\section*{Exponential disordering beyond the bond-softening instability}

\paragraph{Premises and notation.}
A lattice mode with coordinate $x$, momentum $p$ and mass $M$ has the Hamiltonian
\begin{equation}\label{eq:H}
H=\frac{p^2}{2M}+\frac12 M\omega^2x^2,\qquad
\omega^2=\omega_0^2\left(1-\frac{n}{n_c}\right).
\end{equation}
Here $n$ is the density of electron--hole pairs created by a laser pulse, $\omega_0$ is the angular frequency of the unexcited mode, and $n_c$ is the density at which the restoring force vanishes. We write $r=n/n_c$. All problems rest on four premises.
\begin{enumerate}
\item[(i)] Equation~\eqref{eq:H} holds at all displacements considered, with constant $M$, $\omega_0$ and $n_c$. It has no term linear in $x$, so the stationary point stays at $x=0$.
\item[(ii)] The density $n$ jumps at $t=0$ from zero to a constant value.
\item[(iii)] For $t<0$ the mode is in thermal equilibrium at temperature $T$.
\item[(iv)] For $t>0$ the mode has no damping, no random force and no coupling to other modes.
\end{enumerate}
The values of $x$ and $p$ at $t=0$ are $x_0$ and $p_0$. Angle brackets denote the average over the initial ensemble, and $k_B$ is Boltzmann's constant.

\subsection*{Problem 1. A single trajectory}
Find $x(t)$ and $p(t)$ for $r>1$, and identify the initial conditions for which the displacement grows exponentially. Give $x(t)$ also for $r=1$ and $r<1$.

\paragraph{Solution.}
Hamilton's equations are
\begin{equation}\label{eq:motion}
\dot x=\frac{p}{M},\qquad \dot p=-M\omega^2x .
\end{equation}
Their right-hand sides remain finite at the jump of $n$. Integration over a vanishing interval around $t=0$ therefore shows that $x$ and $p$ are continuous. For $r>1$ the coefficient $\omega^2$ is negative, and
\begin{equation}\label{eq:q}
\ddot x=q^2x,\qquad q=\omega_0\sqrt{\frac{n}{n_c}-1}.
\end{equation}
The solution with the given initial values is
\begin{equation}\label{eq:traj}
\begin{aligned}
x(t)&=x_0\cosh qt+\frac{p_0}{Mq}\sinh qt,\\
p(t)&=Mqx_0\sinh qt+p_0\cosh qt .
\end{aligned}
\end{equation}
Adding and subtracting these two lines, with the first multiplied by $Mq$, separates a growing and a decaying combination:
\begin{equation}\label{eq:pm}
p(t)\pm Mq\,x(t)=(p_0\pm Mqx_0)\,e^{\pm qt}.
\end{equation}
A trajectory that starts on the line $p_0=-Mqx_0$ approaches the top of the inverted potential. Any other trajectory runs away exponentially, in the direction given by the sign of $p_0+Mqx_0$.

At $r=1$ there is no force, and $x=x_0+p_0t/M$. For $r<1$ the mode oscillates with the reduced frequency $\Omega=\omega_0\sqrt{1-r}$:
\begin{equation}\label{eq:osc}
x(t)=x_0\cos\Omega t+\frac{p_0}{M\Omega}\sin\Omega t .
\end{equation}

\subsection*{Problem 2. The classical thermal ensemble}
(a) Find $\langle x^2(t)\rangle$ for $r>1$ from classical statistics. (b) Give its forms at short and long times. (c) Compare with $r=1$ and $r<1$.

\paragraph{Solution.}
(a) By continuity, $x_0$ and $p_0$ have the canonical distribution of the unexcited mode,
\begin{equation}
f(x_0,p_0)=\frac{\omega_0}{2\pi k_BT}
\exp\left(-\frac{p_0^2}{2Mk_BT}-\frac{M\omega_0^2x_0^2}{2k_BT}\right).
\end{equation}
This is a product of two Gaussians of zero mean, with the moments
\begin{equation}\label{eq:clmom}
\langle x_0^2\rangle=\frac{k_BT}{M\omega_0^2},\qquad
\langle p_0^2\rangle=Mk_BT,\qquad
\langle x_0p_0\rangle=0 .
\end{equation}
Square the first line of Eq.~\eqref{eq:traj} and average. Keeping the order of the factors, we have
\begin{equation}\label{eq:square}
\begin{aligned}
\langle x^2(t)\rangle={}&\langle x_0^2\rangle\cosh^2qt
+\frac{\langle p_0^2\rangle}{M^2q^2}\sinh^2qt\\
&+\frac{\langle x_0p_0+p_0x_0\rangle}{Mq}\sinh qt\cosh qt .
\end{aligned}
\end{equation}
The last term vanishes, and Eq.~\eqref{eq:clmom} gives
\begin{equation}\label{eq:classical}
\boxed{\;\langle x^2(t)\rangle_{\mathrm{cl}}=\frac{k_BT}{M\omega_0^2}
\left[\cosh^2qt+\left(\frac{\omega_0}{q}\right)^2\sinh^2qt\right]\;}
\end{equation}
As a linear combination of independent Gaussian variables of zero mean, $x(t)$ is itself Gaussian with zero mean. The ensemble thus broadens without a shift of its centre.

(b) Call the square bracket the growth factor $G$. With $\cosh^2qt=1+\sinh^2qt$ and $\omega_0^2/q^2=1/(r-1)$,
\begin{equation}\label{eq:G}
G=1+\frac{r}{r-1}\sinh^2qt
=1+r\,\omega_0^2t^2\left(\frac{\sinh qt}{qt}\right)^2 .
\end{equation}
For $qt\to0$ the second form gives $G=1+r\omega_0^2t^2+O(t^4)$. For long times we insert $\sinh^2qt=(e^{2qt}-2+e^{-2qt})/4$ and obtain
\begin{equation}\label{eq:long}
G\simeq\frac{r}{4(r-1)}\,e^{2qt}\qquad(qt\to\infty).
\end{equation}
The variance grows at the rate $2q$ and the root-mean-square (rms) displacement at the rate $q$. In this limit the two terms of Eq.~\eqref{eq:classical} stand in the ratio $(r-1):1$. The initial displacements supply the fraction $(r-1)/r$ of the variance, and the initial momenta supply the fraction $1/r$.

(c) The same average, applied to the other two solutions of Problem 1, gives
\begin{equation}\label{eq:below}
G=1+\omega_0^2t^2\quad(r=1),\qquad
G=1+\frac{r}{1-r}\sin^2\Omega t\quad(r<1).
\end{equation}
Below $n_c$ the growth factor oscillates between $1$ and $1/(1-r)$. At $n_c$ it grows quadratically in time, and above $n_c$ exponentially.

\subsection*{Problem 3. The quantum-corrected initial spread}
Repeat Problem 2(a) for a quantum oscillator. Show that the result differs from the classical one by a factor independent of time, and discuss this factor.

\paragraph{Solution.}
The Heisenberg equations of the Hamiltonian~\eqref{eq:H} have the form~\eqref{eq:motion}. They are linear, so Eqs.~\eqref{eq:traj} and \eqref{eq:square} hold for the operators. It remains to find the initial moments. With the ladder operators of the unexcited mode, $[a,a^\dagger]=1$,
\begin{equation}
x_0=\sqrt{\frac{\hbar}{2M\omega_0}}\,(a+a^\dagger),\qquad
p_0=i\sqrt{\frac{M\hbar\omega_0}{2}}\,(a^\dagger-a).
\end{equation}
The thermal state is diagonal in the quantum number $j$, with weights proportional to $e^{-2zj}$, where $z=\hbar\omega_0/(2k_BT)$. Hence $\langle a^2\rangle=\langle a^{\dagger2}\rangle=0$, and the geometric series gives
\begin{equation}
\langle aa^\dagger+a^\dagger a\rangle
=\frac{\sum_{j=0}^\infty(2j+1)e^{-2zj}}{\sum_{j=0}^\infty e^{-2zj}}=\coth z .
\end{equation}
The mixed operator $x_0p_0+p_0x_0=i\hbar(a^{\dagger2}-a^2)$ has zero mean. The other two moments are
\begin{equation}\label{eq:qmom}
\sigma_0^2\equiv\langle x_0^2\rangle=\frac{E_0}{M\omega_0^2},\qquad
\langle p_0^2\rangle=ME_0,\qquad
E_0=\frac{\hbar\omega_0}{2}\coth z ,
\end{equation}
where $E_0$ is the mean energy before the pulse. These are the moments~\eqref{eq:clmom} with $E_0$ in place of $k_BT$. Equation~\eqref{eq:square} therefore becomes
\begin{equation}\label{eq:quantum}
\boxed{\;\langle x^2(t)\rangle=\frac{\hbar\coth z}{2M\omega_0}
\left[\cosh^2qt+\left(\frac{\omega_0}{q}\right)^2\sinh^2qt\right]\;}
\end{equation}
The ratio of the quantum to the classical variance is
\begin{equation}\label{eq:eta}
\eta(z)=\frac{E_0}{k_BT}=z\coth z
\end{equation}
at every time. Equivalently, Eq.~\eqref{eq:classical} holds with the effective temperature $T_{\mathrm{eff}}=\eta T$.

For small $z$, $\eta=1+z^2/3+O(z^4)$, which restores the classical result at high temperature. The derivative $\eta'=(\sinh2z-2z)/(2\sinh^2z)$ is positive, so $\eta$ exceeds $1$ and rises on cooling. For $T\to0$ the classical variance vanishes, whereas $\sigma_0^2$ tends to the zero-point value $\hbar/(2M\omega_0)$.

\subsection*{Problem 4. Energy and phase-space area}
For $r>1$, find the momentum variance and the covariance $C=\frac12\langle xp+px\rangle$. Show that the exponential spreading conserves the mean energy and respects the uncertainty relation.

\paragraph{Solution.}
Equations~\eqref{eq:traj} and \eqref{eq:qmom}, with $q^2=(r-1)\omega_0^2$, give
\begin{equation}\label{eq:pvar}
\langle p^2\rangle=ME_0\left(1+r\sinh^2qt\right),\qquad
C=\frac{rE_0}{q}\sinh qt\cosh qt .
\end{equation}
The classical expressions follow on setting $E_0=k_BT$. The mean potential energy is
\begin{equation}
-\frac12Mq^2\sigma_0^2G=-\frac{E_0}{2}\left(r-1+r\sinh^2qt\right).
\end{equation}
In the sum with the kinetic energy $\langle p^2\rangle/(2M)$ the time dependence cancels:
\begin{equation}
\langle H\rangle=E_0\left(1-\frac r2\right)\qquad(t>0).
\end{equation}
The jump of $n$ has changed the energy of the mode by $\frac12M(\omega^2-\omega_0^2)\sigma_0^2=-rE_0/2$. Afterwards the kinetic energy grows at the expense of the potential energy.

Multiplying out Eqs.~\eqref{eq:G} and \eqref{eq:pvar} gives a second constant,
\begin{equation}
\langle x^2\rangle\langle p^2\rangle-C^2=\left(\frac{E_0}{\omega_0}\right)^2
=\frac{\hbar^2}{4}\coth^2z\;\ge\;\frac{\hbar^2}{4}.
\end{equation}
The Robertson--Schr\"odinger uncertainty relation is thus satisfied at all times. The left-hand side is proportional to the squared area of the covariance ellipse in phase space. By Eq.~\eqref{eq:pm},
\begin{equation}
\left\langle(p\pm Mqx)^2\right\rangle=rME_0\,e^{\pm2qt},
\end{equation}
so the ellipse keeps its area by stretching in one direction and contracting in another.

\subsection*{Problem 5. The disordering time}
Define the disordering time $t_d$ as the time at which the rms displacement reaches a threshold $d>\sigma_0$. Find $t_d$ for $r>1$, its dependence on $r$, and the shift caused by the quantum correction.

\paragraph{Solution.}
The condition is $\sigma_0^2G=d^2$. Since $G$ increases monotonically from $1$ without bound, there is one positive root, and Eq.~\eqref{eq:G} gives
\begin{equation}\label{eq:td}
t_d=\frac1q\,\operatorname{arsinh}
\sqrt{\frac{r-1}{r}\left(\frac{d^2}{\sigma_0^2}-1\right)} .
\end{equation}
The classical time $t_d^{\mathrm{cl}}$ follows on replacing $\sigma_0^2$ by $\sigma_{\mathrm{cl}}^2=k_BT/(M\omega_0^2)=\sigma_0^2/\eta$.

In the second form of Eq.~\eqref{eq:G}, both $r$ and $\sinh(qt)/(qt)$ increase with $r$ at fixed $t>0$. Stronger excitation therefore shortens $t_d$. For $r\to1^+$ the time tends to the finite value $\omega_0^{-1}\sqrt{d^2/\sigma_0^2-1}$, in agreement with the free motion in Eq.~\eqref{eq:below}.

For $d/\sigma_0\to\infty$ at fixed $r>1$ we use $\operatorname{arsinh}Y-\ln2Y\to0$ and find
\begin{equation}\label{eq:shift}
t_d\simeq\frac{1}{2q}\ln\left[\frac{4(r-1)}{r}\,\frac{d^2}{\sigma_0^2}\right],\qquad
t_d^{\mathrm{cl}}-t_d\simeq\frac{\ln\eta}{2q}.
\end{equation}
In this limit the threshold enters logarithmically, and the quantum correction advances the disordering by an interval independent of $d$. For $T\to0$ the classical time diverges, while the quantum time tends to Eq.~\eqref{eq:td} evaluated with the zero-point variance.

\subsection*{Problem 6. From one mode to a crystal}
A harmonic crystal consists of $N\gg1$ atoms of mass $M$, with its centre of mass fixed. Assume that the excitation multiplies all force constants by $1-r$, with $r>1$. Find the mean-square displacement $u^2(t)$ per atom and Cartesian component for (a) an Einstein spectrum and (b) a Debye spectrum.

\paragraph{Solution.}
A common factor in the force constants leaves the eigenvectors of the dynamical matrix unchanged. Each normal coordinate $x_\lambda$ therefore obeys Eq.~\eqref{eq:H} with its own unexcited frequency $\omega_\lambda$ and a common $n_c$. With real orthonormal eigenvectors each mode has the mass $M$, and the sum of the squared atomic displacements equals $\sum_\lambda x_\lambda^2$. Hence
\begin{equation}\label{eq:sum}
u^2(t)=\frac{1}{3N}\sum_\lambda\langle x_\lambda^2(t)\rangle .
\end{equation}
For the crystal we define $t_d$ by $u(t_d)=d$.

(a) In an Einstein spectrum all modes have one frequency $\omega_0$. Then $u^2$ is given by Eq.~\eqref{eq:quantum} and $t_d$ by Eq.~\eqref{eq:td}.

(b) Let $\Theta$ be the Debye temperature and $\omega_D=k_B\Theta/\hbar$. The fraction of modes with $y=\omega_\lambda/\omega_D$ in the interval $dy$ is $3y^2\,dy$, for $0<y<1$. Put $z_D=\Theta/(2T)$, $q_D=\omega_D\sqrt{r-1}$ and $s=q_Dt$. The mode $y$ has the growth rate $q_Dy$, so
\begin{equation}\label{eq:debye}
u^2(t)=\frac{3\hbar}{2M\omega_D}\int_0^1 y\coth(z_Dy)
\left[1+\frac{r}{r-1}\sinh^2(sy)\right]dy .
\end{equation}
The classical form follows from $\coth(z_Dy)\to1/(z_Dy)$ and $\sinh^2(sy)=[\cosh(2sy)-1]/2$:
\begin{equation}\label{eq:debyecl}
u_{\mathrm{cl}}^2(t)=\frac{3k_BT}{M\omega_D^2}
\left[1+\frac{r}{r-1}\left(\frac{\sinh2s}{4s}-\frac12\right)\right].
\end{equation}
At $T=0$ the hyperbolic cotangent equals $1$, and integration by parts gives
\begin{equation}\label{eq:debyezp}
u_{\mathrm{zp}}^2(t)=\frac{3\hbar}{4M\omega_D}
\left[1+\frac{r}{r-1}\left(\frac{\sinh2s}{2s}-\frac{\sinh^2s}{2s^2}-\frac12\right)\right].
\end{equation}
For $s\to\infty$, Laplace's method at the endpoint $y=1$ replaces $y\coth(z_Dy)$ by $\coth z_D$ and the integral of $\sinh^2(sy)$ by $e^{2s}/(8s)$. Thus
\begin{equation}\label{eq:debyelong}
u^2(t)\simeq\frac{3\hbar\coth z_D}{2M\omega_D}\,\frac{r}{r-1}\,\frac{e^{2s}}{8s}.
\end{equation}
The highest frequency sets the exponent, and the spread of frequencies adds a factor proportional to $1/t$.

The ratio $u^2/u_{\mathrm{cl}}^2$ is the mean of $\eta(z_Dy)$ over $y$, weighted with the square bracket of Eq.~\eqref{eq:debye}. Unlike the ratio for a single mode, it depends on time. It lies between $1$ and $\eta(z_D)$, and by Eq.~\eqref{eq:debyelong} it tends to $\eta(z_D)$ at long times.

\subsection*{Problem 7. Silicon starting from 80 K}
Silicon, with atomic mass $M=28.085$ amu, is excited from $T=80$ K. Compiled values are the transverse optical wavenumber $\tilde\nu=517$ cm$^{-1}$ (Ioffe Institute, room temperature) and the Debye temperature $\Theta=645$ K (R\aa sander 2015). Assume that both apply at the starting temperature and that the force constants soften uniformly, as in Problem 6. Take an assumed excitation $r=1.5$ and an assumed threshold $d=0.3$ \AA.

Find the initial spread and the disordering time, with and without the quantum correction, for (a) an Einstein model with the optical frequency and (b) a Debye model. (c) Repeat the calculation of the times for the assumed excitations $r=1.1$ and $r=2$.

\paragraph{Solution.}
(a) With $c$ the speed of light, $\omega_0=2\pi c\tilde\nu=97.4$ ps$^{-1}$. The quantum $\hbar\omega_0=64.1$ meV is to be compared with $k_BT=6.89$ meV. Equation~\eqref{eq:eta} gives
\begin{equation}
z=4.649,\qquad \eta=4.650,\qquad
T_{\mathrm{eff}}=372\ \mathrm{K}.
\end{equation}
The classical initial spread is $\sigma_{\mathrm{cl}}=0.0158$ \AA. The quantum-corrected spread is larger by the factor $\sqrt\eta=2.16$ and equals $\sigma_0=0.0341$ \AA.

The growth rate is $q=68.9$ ps$^{-1}$, so that $1/q=14.5$ fs. Equation~\eqref{eq:quantum}, with $G$ in the form~\eqref{eq:G}, reads
\begin{equation}
u(t)=0.0341\ \text{\AA}\times
\left[1+3\,\sinh^2qt\right]^{1/2}.
\end{equation}
The threshold is reached at $G=77.5$, and Eq.~\eqref{eq:td} yields
\begin{equation}
t_d=33.7\ \mathrm{fs},\qquad
t_d^{\mathrm{cl}}=44.8\ \mathrm{fs}.
\end{equation}
The difference is 11.12 fs. The limiting formula~\eqref{eq:shift} gives 11.16 fs, which agrees with it to within one percent.

(b) Here $\omega_D=84.4$ ps$^{-1}$, $z_D=4.03$ and $q_D=59.7$ ps$^{-1}$. At $t=0$, numerical integration of Eq.~\eqref{eq:debye} gives $u(0)=0.0470$ \AA. The classical value is 0.0316 \AA, and the zero-point value is 0.0448 \AA.

Setting Eqs.~\eqref{eq:debye} and \eqref{eq:debyecl} equal to $d^2$ gives the roots $s=2.64$ and $s=3.35$, respectively. Division by $q_D$ yields
\begin{equation}
t_d=44.1\ \mathrm{fs},\qquad
t_d^{\mathrm{cl}}=56.1\ \mathrm{fs}.
\end{equation}
The ratio $u^2/u_{\mathrm{cl}}^2$ rises from 2.22 at $t=0$ to 3.32 at $t=t_d$, below its long-time limit $\eta(z_D)=4.03$. A start from $T=0$, described by Eq.~\eqref{eq:debyezp}, gives $t_d=44.2$ fs. This is within two percent of the time for a start from 80 K, so zero-point motion supplies most of the fluctuation that the instability amplifies.

In each model the quantum curve of $u(t)$, drawn on a logarithmic scale for $T=80$ K and $r=1.5$, lies above the classical one and crosses the threshold $d=0.3$ \AA\ first. The two Einstein curves stay a factor $\sqrt\eta=2.16$ apart and become parallel straight lines as the exponential growth sets in. The Debye curves start higher than their Einstein counterparts but rise more slowly, and their ratio grows from 1.49 at $t=0$ to 1.82 at $t=t_d$.

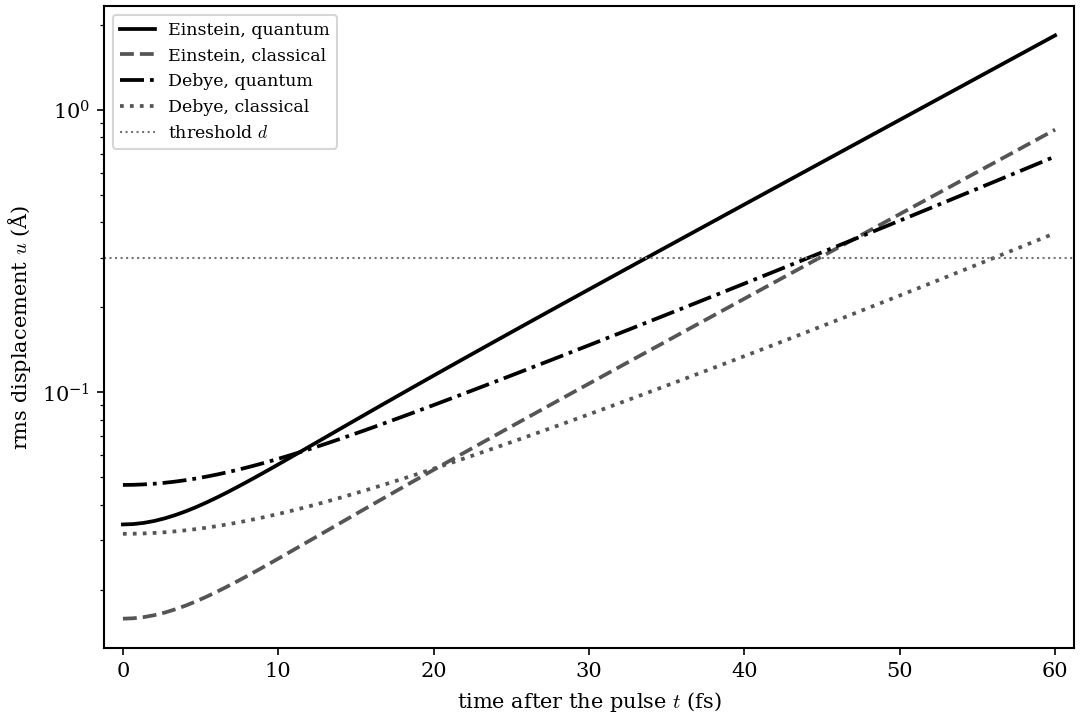

(c) The same equations give the following disordering times, in fs.
\begin{center}
\begin{tabular}{ccccc}
\hline
 & \multicolumn{2}{c}{Einstein model} & \multicolumn{2}{c}{Debye model}\\
$n/n_c$ & quantum & classical & quantum & classical\\
\hline
1.1 & 55.1 & 79.4 & 71.4 & 97.1\\
1.5 & 33.7 & 44.8 & 44.1 & 56.1\\
2 & 25.9 & 33.8 & 33.9 & 42.4\\
\hline
\end{tabular}
\end{center}
These times belong to the two models of silicon, under premises (i)--(iv), uniform softening and the assumed $r$ and $d$. In both models the time falls with increasing excitation, and the quantum-corrected ensemble reaches the threshold first. At $n/n_c=1.5$, a classical initial spread at 80 K overestimates the disordering time by 33 percent in the Einstein model and by 27 percent in the Debye model.